# Critical hydrogen current for hydroxide-terminated nickel growth

**Premises.** A planar cathode at $x=0$ faces a stagnant layer, and the concentrations take their bulk values at $x=d$. The state is steady and the diffusion coefficients $D_j$ are constant. An excess of inert salt is taken to remove migration, and hydrogen leaves without stirring the layer. The bath is acidic and unbuffered: the one reaction in solution is $\mathrm{H^+ + OH^-\rightleftharpoons H_2O}$, so nickel forms no complexes. Activities are replaced by concentrations. The ion product of water $K_w$ is then a concentration squared, and the solubility product $K_{sp}$ of $\mathrm{Ni(OH)_2}$ is a concentration cubed.

**Notation.** The profiles of $\mathrm{H^+}$, $\mathrm{OH^-}$ and $\mathrm{Ni^{2+}}$ are $h(x)$, $w(x)$ and $n(x)$. Their bulk values are $c_H$, $c_{OH}$ and $c_{Ni}$, and a further subscript $s$ marks the surface value. The partial current densities $i_{Ni}$ and $i_H$ count positive when cathodic and are treated as independent variables. $F$ is the Faraday constant, and pH is $-\log_{10}$ of the proton concentration in mol/L.

**What "terminated" means.** The saturation ratio is $S(x)=n\,w^2/K_{sp}$, and the bulk has $S<1$. The model assumes that hydroxide covers the cathode and stops the growth of metal once $S(0)$ reaches 1, and that no solid is present before then. The hydrogen current at that point is the critical current $i_H^*$.

## Problem 1. How much nickel is left at the surface?

Find $c_{Ni,s}$ for a given deposition current.

**Solution.** Nickel does not react in the layer, so $n''=0$ and its profile is straight. Each deposited ion takes two electrons, which gives $D_{Ni}\,n'(0)=i_{Ni}/2F$. Hence

$$c_{Ni,s}=c_{Ni}-\frac{i_{Ni}\,d}{2FD_{Ni}}=c_{Ni}(1-\theta). \tag{1}$$

Here $\theta=i_{Ni}/i_{L,Ni}$ is the fraction of the limiting current $i_{L,Ni}=2FD_{Ni}c_{Ni}/d$. A positive surface concentration requires $\theta<1$.

## Problem 2. Does it matter whether protons or water are reduced?

Hydrogen forms by $\mathrm{2H^++2e^-\to H_2}$ with current density $i_1$ and by $\mathrm{2H_2O+2e^-\to H_2+2OH^-}$ with current density $i_2$. Relate $i_H=i_1+i_2$ to the surface concentrations.

**Solution.** Let $r(x)$ be the net rate of recombination per volume. Each event removes one ion of each kind, so

$$D_Hh''=r,\qquad D_{OH}w''=r .$$

*The combination that stays straight.* Subtraction removes $r$. The function

$$u=D_Hh-D_{OH}w$$

obeys $u''=0$, whatever the rate law of recombination.

*The missing factor of two.* Both cathode reactions move two electrons per hydrogen molecule, but each consumes one proton or releases one hydroxide ion per electron. Thus $D_Hh'(0)=i_1/F$ and $-D_{OH}w'(0)=i_2/F$. Their sum is $u'(0)=i_H/F$, and therefore

$$u(x)=D_Hc_H-D_{OH}c_{OH}-\frac{i_H}{F}(d-x). \tag{2}$$

At $x=0$ this reads

$$i_H=\frac Fd\Big[D_H(c_H-c_{H,s})+D_{OH}(c_{OH,s}-c_{OH})\Big]. \tag{3}$$

The split between $i_1$ and $i_2$ has dropped out of the balance.

## Problem 3. What fixes the surface pH?

Equation (3) has two unknown surface concentrations. Close it by assuming that recombination is fast enough to keep $hw=K_w$ at every point.

**Solution.** Inserting $w=K_w/h$ into the definition of $u$ gives $D_Hh^2-uh-D_{OH}K_w=0$. The positive root and its partner are

$$h=\frac{\sqrt{u^2+4D_HD_{OH}K_w}+u}{2D_H},\qquad w=\frac{\sqrt{u^2+4D_HD_{OH}K_w}-u}{2D_{OH}}. \tag{4}$$

Together with (2), these give both profiles for any $i_H$.

*Why there is a single threshold.* Differentiation gives

$$\frac{dw}{du}=-\frac{w}{\sqrt{u^2+4D_HD_{OH}K_w}}<0 .$$

Since $u(0)$ falls linearly with $i_H$, the surface hydroxide rises steadily and without bound from its bulk value. At fixed $\theta<1$, the ratio $S(0)$ starts below 1 and crosses 1 once.

*Where the sign changes.* At $u=0$ the products $D_Hh$ and $D_{OH}w$ are equal, so $h=\sqrt{K_wD_{OH}/D_H}$. This differs from the neutral value $\sqrt{K_w}$ when the diffusion coefficients differ. Apart from the bulk hydroxide term in (2), the surface reaches this point at the proton limiting current

$$i_{L,H}=\frac{FD_Hc_H}{d}.$$

## Problem 4. At what hydrogen current does the surface saturate?

Derive $i_H^*$, omitting surface $\mathrm{H^+}$ and bulk $\mathrm{OH^-}$, and find the size of what is omitted.

**Solution.** The condition $S(0)=1$ sets $c_{OH,s}=\sqrt{K_{sp}/c_{Ni,s}}$. Put this into (3), drop $c_{H,s}$ and $c_{OH}$, and take $c_{Ni,s}$ from (1):

$$\boxed{\,i_H^*=\frac Fd\left[D_Hc_H+D_{OH}\sqrt{\frac{K_{sp}}{c_{Ni,s}}}\,\right],\qquad c_{Ni,s}=c_{Ni}-\frac{i_{Ni}\,d}{2FD_{Ni}}\,} \tag{5}$$

*Reading the two terms.* The first is the proton limiting current $i_{L,H}$. The second is the additional current that sustains the surface hydroxide concentration needed for saturation. Faster deposition lowers $c_{Ni,s}$ and so raises $i_H^*$.

*The omitted part.* Both dropped terms enter (3) with a minus sign. With $c_{H,s}=K_w/c_{OH,s}$ and $c_{OH}=K_w/c_H$, equation (5) exceeds the threshold of the full balance by

$$\Delta=\frac{FK_w}{d}\left[D_H\sqrt{\frac{c_{Ni,s}}{K_{sp}}}+\frac{D_{OH}}{c_H}\right]. \tag{6}$$

The premise of (5) is therefore $\Delta\ll i_H^*$.

*A second comparison.* The dropped surface-proton term, divided by the hydroxide term that is kept, is

$$\rho=\frac{D_Hc_{H,s}}{D_{OH}c_{OH,s}}=\frac{D_HK_w\,c_{Ni,s}}{D_{OH}K_{sp}} .$$

For $\rho>1$ the full balance puts the threshold below $i_{L,H}$, whereas (5) puts it above. To describe the difference $i_H^*-i_{L,H}$ as well as the total, (5) needs $\rho\ll1$.

## Problem 5. Is the surface the first place to saturate?

Hydroxide is most concentrated at the cathode, where nickel is most dilute. Find when $S$ is largest at $x=0$. Work in the limit $K_w\to0$, in which $\Delta$ vanishes.

**Solution.** In this limit (4) gives $h=u/D_H$ and $w=0$ where $u>0$, and $h=0$ and $w=-u/D_{OH}$ where $u<0$. For $i_H>i_{L,H}$, a sharp front separates an alkaline zone at the cathode from the acid outside. By (2) it lies at

$$x_r=d\left(1-\frac{i_{L,H}}{i_H}\right)=\frac{FD_{OH}c_{OH,s}}{i_H}.$$

Inside the zone, $w=c_{OH,s}(1-x/x_r)$ and $n=c_{Ni,s}+gx$, with $g=i_{Ni}/(2FD_{Ni})$. Therefore

$$\frac{d\ln S}{dx}=\frac{g}{c_{Ni,s}+gx}-\frac{2}{x_r-x}.$$

This slope decreases with $x$. The maximum of $S$ is thus at the surface when the slope there is not positive, that is, when

$$Q=\frac{g\,x_r}{2c_{Ni,s}}=\frac{i_{Ni}\,D_{OH}\,c_{OH,s}}{4\,i_H\,D_{Ni}\,c_{Ni,s}}\le1. \tag{7}$$

*A sufficient condition.* By (1), $Q=\theta x_r/[2(1-\theta)d]$. Since $x_r<d$, any $\theta\le2/3$ satisfies (7).

*The divergence of (5).* As $\theta\to1$, the critical current grows without bound because the surface runs out of nickel. At $\theta=1$, however, $n=c_{Ni}x/d$, and $S$ peaks at $x=x_r/3$ with the value

$$S_{\max}=\frac{4}{27}\,\frac{x_r}{d}\,\frac{c_{Ni}\,c_{OH,s}^2}{K_{sp}} .$$

This reaches 1 at a finite hydrogen current. The solution then saturates away from the cathode, so (5) marks the first saturation under condition (7).

## Problem 6. Which thickness belongs to a rotating disk?

Replace the stagnant layer by the flow toward a disk of angular velocity $\omega$ in a liquid of kinematic viscosity $\nu$. Take the concentrations to depend on $x$ alone. Represent the axial velocity by the leading term of the von Kármán flow, $v=-ax^2$, where $a=\kappa\sqrt{\omega^3/\nu}$ and $\kappa$ is a numerical coefficient. Find what replaces $d$ in (5).

**Solution.** Where a species does not react, it obeys $D_jc''+ax^2c'=0$. Its gradient is then proportional to $\exp(-ax^3/3D_j)$. Define

$$I_j(x)=\int_0^x e^{-as^3/3D_j}\,ds,\qquad \delta_j=I_j(\infty)=\Gamma\!\left(\tfrac43\right)\left(\frac{3D_j}{a}\right)^{1/3}.$$

*Nickel.* Integration gives $c_{Ni}-c_{Ni,s}=n'(0)\,\delta_{Ni}$, which is (1) with $d=\delta_{Ni}$.

*Acid and base.* Keep the sharp front, with $h=w=0$ at $x_r$. Inside it, the outward diffusive flux of hydroxide is $(i_H/F)\exp(-ax^3/3D_{OH})$. Outside it, the inward diffusive flux of protons is $B\exp(-ax^3/3D_H)$. The two fluxes are equal at the front, which fixes $B$. Integrating each over its own zone gives

$$D_{OH}c_{OH,s}=\frac{i_H}{F}\,I_{OH}(x_r),$$

$$D_Hc_H=\frac{i_H}{F}\exp\!\left[\frac{ax_r^3}{3}\left(\frac1{D_H}-\frac1{D_{OH}}\right)\right]\big[\delta_H-I_H(x_r)\big]. \tag{8}$$

Now assume a thin alkaline zone, $ax_r^3/3D_j\ll1$ for all three ions. The exponential tends to 1 and $I_j(x_r)$ tends to $x_r$. The right-hand sides of the pair (8) become $i_Hx_r/F$ and $i_H(\delta_H-x_r)/F$, and $x_r$ cancels in their sum. At saturation,

$$i_H^*=\frac{F}{\delta_H}\left[D_Hc_H+D_{OH}\sqrt{\frac{K_{sp}}{c_{Ni,s}}}\,\right],\qquad c_{Ni,s}=c_{Ni}-\frac{i_{Ni}\,\delta_{Ni}}{2FD_{Ni}}. \tag{9}$$

*Why $\delta_{OH}$ is absent.* Hydroxide is consumed at the front. Its effect is to shorten the diffusion path of the protons from $\delta_H$ to $\delta_H-x_r$, so both terms carry $\delta_H$. The profiles are straight inside the thin zone, and condition (7) carries over unchanged.

*Rotation rate.* Each $\delta_j$ varies as $\omega^{-1/2}$. At fixed $\theta$, now formed with $\delta_{Ni}$, the critical current therefore varies as $\omega^{1/2}$.

## Problem 7. A disk at 400 rpm in a pH 3 bath

The bath contains 0.005 mol/L of nickel ions, and metal is deposited at 1.5 mA/cm². Find $i_H^*$ and check the conditions of its derivation. The following parameters are assumed, so the results are those of a model bath.

| Assumed parameter | Value |
|---|---|
| $D_H$ | 9 × 10⁻⁹ m²/s |
| $D_{OH}$ | 5 × 10⁻⁹ m²/s |
| $D_{Ni}$ | 7 × 10⁻¹⁰ m²/s |
| $\nu$ | 10⁻⁶ m²/s |
| $\kappa$ | 0.51 |
| $K_w$ | 1 × 10⁻¹⁴ (mol/L)² |
| $K_{sp}$ | 1 × 10⁻¹⁵ (mol/L)³ |

**Solution.** The angular velocity is 41.9 rad/s. The thickness $\delta_H$ is 51.8 µm, and $\delta_{Ni}$ is 22.1 µm.

*Nickel first.* The limiting current is 3.05 mA/cm², so $\theta$ is 0.491 and $c_{Ni,s}$ is 0.00254 mol/L. Using $\delta_H$ for nickel as well would put its limit at 1.30 mA/cm², below the imposed current, and would make $c_{Ni,s}$ negative.

*Then hydroxide.* Saturation requires a surface hydroxide concentration of 6.27 × 10⁻⁷ mol/L, which corresponds to pH 7.80. The proton term of (9) is 1.68 mA/cm², and the hydroxide term is 5.84 × 10⁻⁴ mA/cm².

*The conditions.*

- The bulk is undersaturated, with $S$ equal to 5.0 × 10⁻¹⁰.
- With $d=\delta_H$, equation (6) gives 2.7 × 10⁻⁵ mA/cm² for $\Delta$, less than a tenth of the hydroxide term. The ratio $\rho$ is 0.046.
- The front lies 18 nm from the disk. The largest of the exponents $ax_r^3/3D_j$, that of nickel, is 3.9 × 10⁻¹⁰, so the zone is thin in the sense of Problem 6.
- $Q$ is 3.9 × 10⁻⁴, so the surface saturates first.

*The approach to the threshold.* Equations (2) and (4) with $d=\delta_H$ give the surface pH as the hydrogen current rises. The last row is the saturation point of the full balance, $i_H=i_H^*-\Delta$.

| $i_H/i_{L,H}$ | Surface pH |
|---|---|
| 0.5 | 3.30 |
| 0.9 | 4.00 |
| 0.99 | 5.00 |
| 1 | 7.13 |
| 1.00033 | 7.80 |

More than half of the rise from the bulk pH to the saturation pH takes place in the last three rows.

The plot below shows the surface pH against $i_H/i_{L,H}$ for the pH 3 bath at 400 rpm, with the saturation value of pH 7.80 marked for deposition at 1.5 mA/cm². The pH climbs slowly at first and then jumps through the saturation value near the proton limiting current, which is why $i_H^*$ lies so close to $i_{L,H}$. Beyond $i_H^*$ the curve shows only what the pH would be if no solid formed.

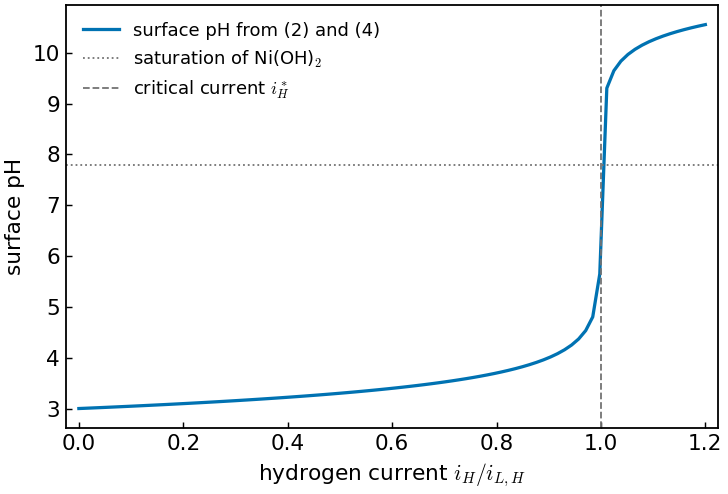

*The result.* Growth in the model bath terminates at a hydrogen current $i_H^*$ of **1.68 mA/cm²**, which exceeds the proton limiting current by less than one part in a thousand. The total current density at that point is 3.18 mA/cm², of which nickel deposition takes 47.2 %.